\textbf{Lecturer:} A path-integral Monte Carlo run for a free CO$_2$ rotor recorded how often its imaginary-time paths ended antipodally, on the direction opposite to their start. These data were made for this exercise and rounded as data are:

\begin{center}
\begin{tabular}{ccc}
$T$ (K) & antipodal fraction $f$ & standard error $\sigma_f$\\
\hline
0.5 & 0.343 & 0.002\\
0.8 & 0.155 & 0.002
\end{tabular}
\end{center}

The two runs are independent, $T$ is set without error, and $\sigma_f$ includes rounding. Find the rotational constant $B$ and the C--O distance $\ell$ of the model.

The model is a rigid, linear, symmetric molecule with two identical spinless oxygen nuclei, in an electronic and vibrational state symmetric under their exchange. I write $B$ as an energy, so the levels are $BJ(J+1)$, and set $\beta=1/(k_{\mathrm B}T)$ and $x=\beta B$.

\textbf{Student:} I object already. A partition function is a trace, so a path must return to its start. An antipodal path doesn't.

\textbf{Lecturer:} It returns up to an exchange. Let $X$ swap the oxygens, which turns the axis $\mathbf n$ into $-\mathbf n$. The nuclei are bosons, so the trace contains the projector $(1+X)/2$. The 1 gives closed paths and the $X$ gives antipodal ones. Since $Y_{JM}(-\mathbf n)=(-1)^JY_{JM}(\mathbf n)$, the projector keeps even $J$.

\textbf{Student:} Then show me the weights.

\textbf{Lecturer:} For two directions at angle $\gamma$, the addition theorem for spherical harmonics gives the density matrix
\begin{equation}
\rho(\gamma;\tau)=\sum_{J=0}^{\infty}\frac{2J+1}{4\pi}\,P_J(\cos\gamma)\,e^{-\tau BJ(J+1)} .
\end{equation}
Because $P_J(-u)=(-1)^JP_J(u)$, its even-$J$ and odd-$J$ parts are
\begin{equation}
\rho_{\pm}(\gamma;\tau)=\tfrac12\left[\rho(\gamma;\tau)\pm\rho(\pi-\gamma;\tau)\right],
\end{equation}
with the upper sign for even $J$. A path is a chain of links $\rho(\gamma;\beta/P)$. Integrating over the intermediate directions joins the $P$ links into one $\rho$ at $\beta$. The total weights of closed and antipodal paths are therefore
\begin{equation}
W_{\mathrm c}=4\pi\rho(0;\beta)=Z_{\mathrm e}+Z_{\mathrm o},\qquad
W_{\mathrm a}=4\pi\rho(\pi;\beta)=Z_{\mathrm e}-Z_{\mathrm o},
\end{equation}
where
\begin{equation}
Z_{\mathrm e}=\sum_{J\ \mathrm{even}}(2J+1)e^{-xJ(J+1)},\qquad
Z_{\mathrm o}=\sum_{J\ \mathrm{odd}}(2J+1)e^{-xJ(J+1)} .
\end{equation}

\textbf{Student:} CO$_2$ has no odd $J$ here. Why does $Z_{\mathrm o}$ appear at all?

\textbf{Lecturer:} Each class of paths, taken alone, contains both parities. Odd $J$ cancels in the sum $(W_{\mathrm c}+W_{\mathrm a})/2=Z_{\mathrm e}$, but not in the share of each class. Every link is positive, because the heat kernel on a sphere is positive for $\tau>0$. The run can thus sample both classes as probabilities, and the expected antipodal fraction is
\begin{equation}
f=\frac{W_{\mathrm a}}{W_{\mathrm c}+W_{\mathrm a}}=\frac{1-s}{2},\qquad
s=\frac{Z_{\mathrm o}}{Z_{\mathrm e}} .
\end{equation}

\textbf{Student:} And $s$ is just a ratio?

\textbf{Lecturer:} It is also an average sign. An odd-$J$ calculation uses $(1-X)/2$, so antipodal paths count $-1$. Sampled with the same positive weights, its mean sign is $(W_{\mathrm c}-W_{\mathrm a})/(W_{\mathrm c}+W_{\mathrm a})=s$. That is the sign for a rigid-rotor model of ortho-H$_2$, with its own $B$ in $x$: two protons in a symmetric spin state need an antisymmetric rotational state, hence odd $J$. For our CO$_2$ model every path counts $+1$, and $s=1-2f$ is read off from the fractions.

\textbf{Student:} Good, then I can finish this by hand. At low temperature the leading terms are $J=1$ above and $J=0$ below, so $s\to3e^{-2x}$ and $x=\tfrac12\ln(3/s)$.

\textbf{Lecturer:} Check that against the error bars. First we need the full inversion and its error. Differentiating $\ln s$ gives
\begin{equation}
\frac{ds}{dx}=-s\,\Delta,\qquad
\Delta=\langle J(J+1)\rangle_{\mathrm o}-\langle J(J+1)\rangle_{\mathrm e},
\end{equation}
where the averages use the terms of $Z_{\mathrm o}$ and $Z_{\mathrm e}$ as weights.

\textbf{Student:} What if two values of $x$ give the same $s$?

\textbf{Lecturer:} Take $x\ge\tfrac12$ as a premise for both runs. The odd average is at least 2, its value for $J=1$. The even average falls as $x$ grows, since its derivative is minus a variance, and at $x=\tfrac12$ it is 1.20, below 2. So $\Delta>0$ throughout this range, $s$ falls steadily, and each $s$ has at most one $x$.

Now let $f$ carry a small error. From $\delta s=-2\,\delta f$ and $\delta s=-s\Delta\,\delta x$, to first order,
\begin{equation}
\sigma_x=\frac{2\sigma_f}{s\Delta},\qquad
B=k_{\mathrm B}T\,x,\qquad
\sigma_B=k_{\mathrm B}T\,\sigma_x .
\end{equation}

\textbf{Student:} I solve $Z_{\mathrm o}/Z_{\mathrm e}=1-2f$ numerically, with six terms in each sum:

\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $s$ & $x$ & $\sigma_x$ & $B/k_{\mathrm B}$ (K)\\
\hline
0.5 & 0.314 & 1.1256 & 0.0065 & 0.5628 $\pm$ 0.0032\\
0.8 & 0.690 & 0.6997 & 0.0036 & 0.5597 $\pm$ 0.0029
\end{tabular}
\end{center}

My shortcut gives $x=$ 1.1285 for the colder run. That is within one standard error, so I was right.

\textbf{Lecturer:} And for the warmer run?

\textbf{Student:} It gives 0.7348, which is 9.7 standard errors too high. The $J=2$ term in $Z_{\mathrm e}$ lowers $s$, and my formula mistakes that for a larger $B$. Then let's run colder still and keep the shortcut.

Compared with the full ratio $Z_{\mathrm o}/Z_{\mathrm e}$, with six terms in each sum, my shortcut $3e^{-2x}$ lies too high at small $x$ and merges with it as $x$ grows. Both are plotted against $x$, and the horizontal lines mark the measured $s=$ 0.314 of the colder run and $s=$ 0.690 of the warmer one. The colder line meets the two curves at almost the same $x$, while the warmer line meets the shortcut at a visibly larger $x$.

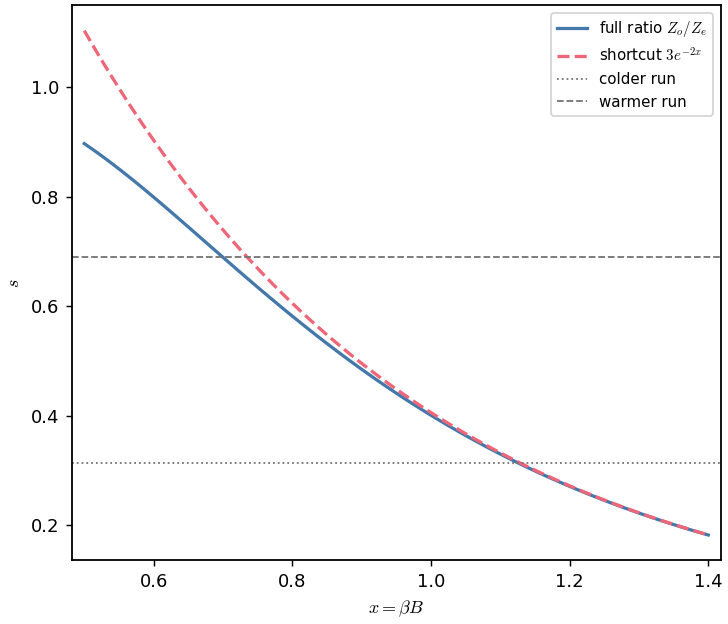

\textbf{Lecturer:} At low temperature $s\Delta\to6e^{-2x}$, so
\begin{equation}
\frac{\sigma_B}{B}=\frac{\sigma_x}{x}\;\to\;\frac{\sigma_f\,e^{2x}}{3x} .
\end{equation}
At fixed $\sigma_f$ this grows without bound as $T\to0$. The fraction $f$ approaches $\tfrac12$ whatever $B$ is, and the information on $B$ fades with the sign.

\textbf{Student:} So we keep both runs. But they disagree about $B$.

\textbf{Lecturer:} By how much, compared with the error of a difference?

\textbf{Student:} The difference in $B/k_{\mathrm B}$ is 0.0030 K. Its standard error, $\sqrt{\sigma_{B,1}^2+\sigma_{B,2}^2}/k_{\mathrm B}$, is 0.0043 K. Fine, they are compatible. I'll take the plain average.

\textbf{Lecturer:} For independent errors, the variance of $a_1B_1+a_2B_2$ with $a_1+a_2=1$ is $a_1^2\sigma_{B,1}^2+a_2^2\sigma_{B,2}^2$. It is smallest for $a_i\propto1/\sigma_{B,i}^2$, which gives
\begin{equation}
\bar B=\frac{B_1/\sigma_{B,1}^2+B_2/\sigma_{B,2}^2}{1/\sigma_{B,1}^2+1/\sigma_{B,2}^2},\qquad
\sigma_{\bar B}=\left(\frac1{\sigma_{B,1}^2}+\frac1{\sigma_{B,2}^2}\right)^{-1/2} .
\end{equation}

\textbf{Student:} That makes $\bar B/k_{\mathrm B}=$ 0.5611 $\pm$ 0.0022 K. And the distance? We never gave the run a bond length.

\textbf{Lecturer:} It sits inside $B$. The carbon is at the centre of mass and adds nothing to the moment of inertia, so $I=2m\ell^2$ with oxygen mass $m=$ 15.995 amu. From $B=\hbar^2/(2I)$,
\begin{equation}
\ell=\frac{\hbar}{2\sqrt{m\bar B}},\qquad
\frac{\sigma_\ell}{\ell}=\frac12\,\frac{\sigma_{\bar B}}{\bar B} .
\end{equation}
The factor $\tfrac12$ comes from $\ell\propto\bar B^{-1/2}$, with $m$ taken as free of error.

\textbf{Student:} Then $\ell=$ 1.1624 $\pm$ 0.0022 \AA. One last doubt: you linearised the inversion. Suppose the curve bends across the error bar?

\textbf{Lecturer:} Solve again with $f+\sigma_f$ and with $f-\sigma_f$, and compare each shift of the root with $\sigma_x$.

\textbf{Student:} For the colder run $x$ rises by 0.00652 and falls by 0.00644, against 0.00648 from the formula. For the warmer one it rises by 0.00362 and falls by 0.00362, against 0.00362. The largest relative difference between a shift and its $\sigma_x$ is 0.61\%. To that accuracy the linear errors stand, and with them the error bars of $\bar B$ and $\ell$ for this model.